**Lecturer:** Here is the problem. A model oxide ridge grows in a high-density plasma, where deposition and sputtering act together. Its cross-section is mirror-symmetric: a flat top of width $w_0 =$ 300 nm with a straight facet falling away on each side. Take $x$ to the right, $y$ upward and $p = y_x$ for the slope. The right facet has an assumed slope of −1.2.

Let $R$ be the net growth rate along the outward normal, deposition minus sputtering. Its assumed values are $R_t =$ 3 nm/s on the top and $R_f =$ 1.5 nm/s on the facets. $R$ depends on slope alone. Until the top vanishes, top and facets stay straight near the sharp corners where they meet. Find

- (a) the lateral velocity of the right corner,
- (b) the time at which the flat top vanishes, and the height of the crest above the initial top at that time,
- (c) the facet rate that would keep the top's width constant.

**Student:** Both surfaces grow outward, so the top must widen.

**Lecturer:** Let's test that. In a time $dt$ a straight surface advances by $R\,dt$ along its normal. The normal is tilted from the vertical by $\theta$, with $\tan\theta = |p|$. At fixed $x$ the surface therefore rises by $R\,dt/\cos\theta$, which gives

$$y_t = F(y_x), \qquad F(p) = R(p)\sqrt{1+p^2}.$$

**Student:** But the corner doesn't stay at fixed $x$.

**Lecturer:** So we follow it. Let it sit at $X(t)$, with slope $p_1$ on its left and $p_2 \neq p_1$ on its right. Both surfaces pass through the corner, so its height must change at the same rate on either one:

$$F(p_1) + p_1\frac{dX}{dt} = F(p_2) + p_2\frac{dX}{dt}.$$

Solving for the velocity,

$$\frac{dX}{dt} = -\frac{F(p_1)-F(p_2)}{p_1-p_2}.$$

**Student:** Then for (a), $p_1 = 0$ and $p_2$ is the facet slope.

**Lecturer:** Yes. The vertical rates are

- top: $F_t = R_t =$ 3 nm/s
- facet: $F_f = R_f\sqrt{1+p_2^2} =$ 1.5 nm/s × 1.562 = 2.343 nm/s

Since $p_1 - p_2 =$ 1.2,

$dX/dt$ = −(3 − 2.343) nm/s ÷ 1.2 = **−0.547 nm/s**.

The right corner moves left. The facet does grow outward, but it rises more slowly than the top, so the top narrows.

**Student:** For (b), I divide the width by that speed.

**Lecturer:** You'd miss the left corner, which moves inward equally fast by symmetry. The width shrinks at twice the corner speed:

$t_c = w_0/(2|dX/dt|)$ = 300 nm ÷ (2 × 0.547 nm/s) = **274 s**.

Meanwhile the top rises by $R_t t_c$ = 3 nm/s × 274 s = **822 nm**, the height of the crest.

**Student:** And (c) is surely $R_f = R_t$.

**Lecturer:** The corner stands still laterally when the *vertical* rates agree, $F_f = F_t$. Hence

$R_f = R_t/\sqrt{1+p_2^2}$ = 3 nm/s ÷ 1.562 = **1.92 nm/s**.

**Student:** That's below the top's rate. So a facet could grow more slowly than the top along its normal, and the top would still widen?

**Lecturer:** Yes. Put in an assumed facet rate of 2.4 nm/s, with everything else unchanged. The right corner then moves at +0.624 nm/s, to the right.

The lateral velocity $dX/dt$ of the right corner is plotted against the facet rate $R_f$, with the top rate held at 3 nm/s and the facet slope at −1.2. It changes sign at $R_f =$ 1.92 nm/s, where the vertical rates agree. Between that value and $R_f = R_t$ the corner moves outward, although the facet grows more slowly than the top along its normal.

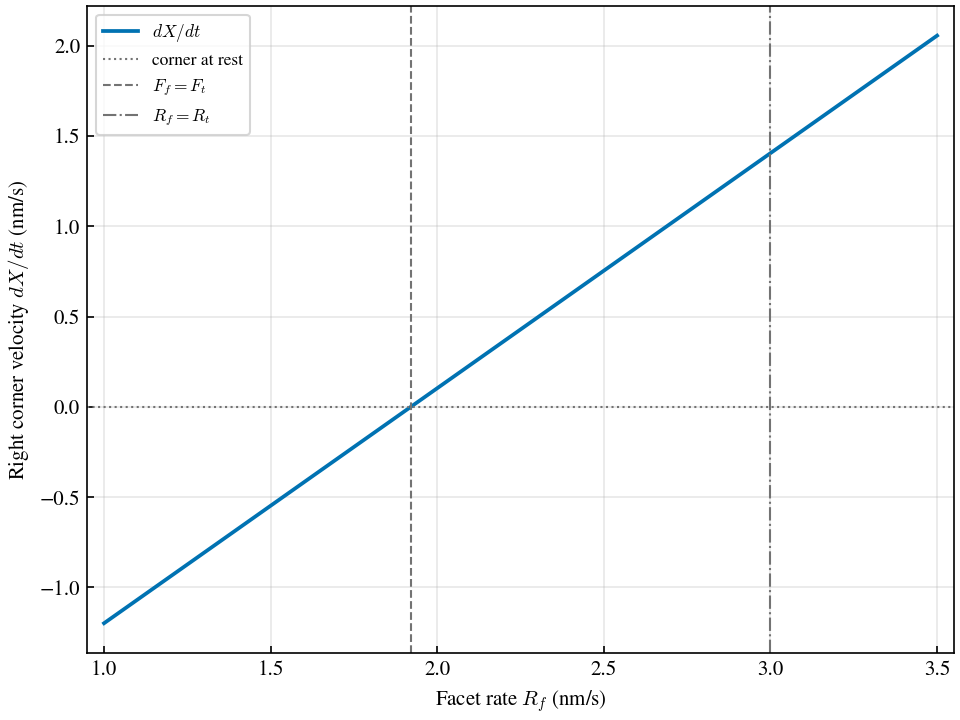

